Overnight recovery of a GaN power transistor: how deep a trap can empty?

Problem

A switching stress fills the electron traps in the GaN layer of a power transistor. The device then rests at T = 400 K for 10 hours, t_m = 36000 s.

(a) Derive the emission rate of a trap of depth E = Ec − Et below the conduction band edge.
(b) Find the deepest level E_max that empties within t_m, and the sharpness of this limit.
(c) What share of the gap lies deeper, at 400 K and at 300 K?
(d) How long would a midgap level need?

Data and premises

The band gap is Eg = 3.44 eV (compiled value at 300 K, Wing 2021), assumed unchanged at 400 K. We assume a parabolic conduction band with effective mass m = 0.2 mₑ, and a capture cross-section σ = 1 × 10⁻¹⁵ cm² independent of energy, temperature and trap depth. The results belong to this model.

Free electrons obey Boltzmann statistics, and the trap degeneracy factor is 1. Traps exchange electrons with the conduction band; the model contains no holes, light, tunnelling or field-assisted emission. During recovery, emitted electrons are swept away without recapture.

Solution

(a) Let f be the trap occupancy, n the free electron density and eₙ the emission rate. Then

df/dt = σ v_th n (1 − f) − eₙ f.

With k Boltzmann's constant and h Planck's constant, the mean thermal speed and the effective density of states are

v_th = √(8kT/(πm)),  Nc = 2(2πmkT/h²)^(3/2).

In equilibrium at Fermi level E_F, df/dt = 0, n = Nc exp[−(Ec − E_F)/kT], and Fermi statistics gives (1 − f)/f = exp[(Et − E_F)/kT]. The Fermi level cancels:

eₙ = ν exp(−E/kT),  ν = σ v_th Nc = 16πσm(kT)²/h³.

We take this rate to hold out of equilibrium too.

(b) During recovery n = 0 and f(0) = 1, so f(t) = exp(−eₙt). We count a level as emptied when eₙt_m ≥ 1. Equality defines

E_max = kT ln(σ v_th Nc t_m).

At 400 K:

kT = 0.03447 eV
v_th = 2.78 × 10⁷ cm/s
Nc = 3.46 × 10¹⁸ cm⁻³
ν = 1 × 10⁻¹⁵ cm² × 2.78 × 10⁷ cm/s × 3.46 × 10¹⁸ cm⁻³ = 9.60 × 10¹⁰ s⁻¹
νt_m = 3.46 × 10¹⁵ (dimensionless)

E_max = 0.03447 eV × 35.78 = 1.23 eV.

Eliminating νt_m gives the occupancy left after the rest:

f(t_m) = exp{−exp[(E_max − E)/kT]}.

A level at E_max has therefore lost 63% of its electrons. Inverting, E = E_max − kT ln(−ln f). Levels at 1.20 eV are 90% empty and levels at 1.31 eV are 10% empty, so the boundary is 0.11 eV wide.

(c) The share of the gap deeper than E_max is 1 − E_max/Eg = 64%. Since ν ∝ T², at 300 K we have ν = 5.40 × 10¹⁰ s⁻¹ and E_max = 0.91 eV, and the share rises to 74%. At both temperatures, most of the gap is frozen against electron emission on this time scale.

(d) The emission time is

τ = 1/eₙ = t_m exp[(E − E_max)/kT].

For E = Eg/2 = 1.72 eV at 400 K, τ = 4.9 × 10¹⁰ s, or 1.4 × 10⁶ overnight rests. Each tenfold increase of t_m, or of σ, deepens E_max by kT ln 10 = 79 meV, so even a rest a thousand times longer reaches 1.47 eV, still short of midgap.

The plot below shows the occupancy f left after the rest against trap depth E, at fixed σ and m, for the overnight rest t_m at 300 K and at 400 K, and for a rest a thousand times longer at 400 K. Each curve is a narrow step from empty to full, which passes f = 1/e at its own E_max: 0.91 eV, 1.23 eV and 1.47 eV, respectively. The longer rest shifts the step without changing its shape, and in all three cases a midgap level at 1.72 eV stays practically full.

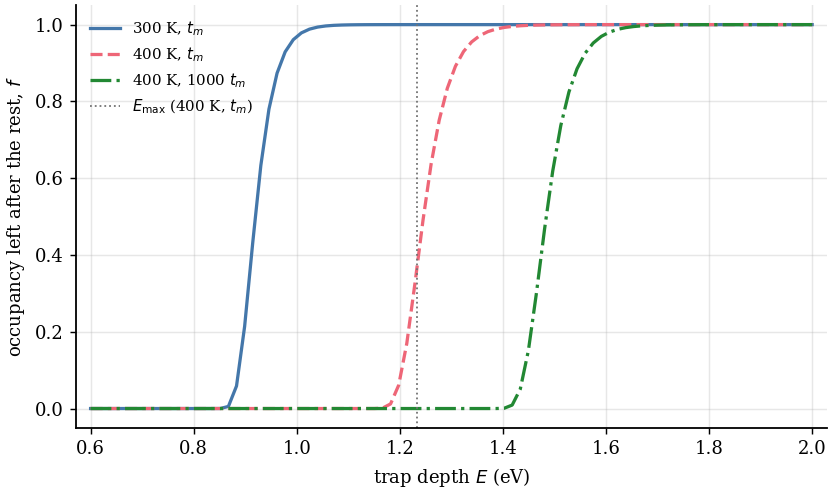

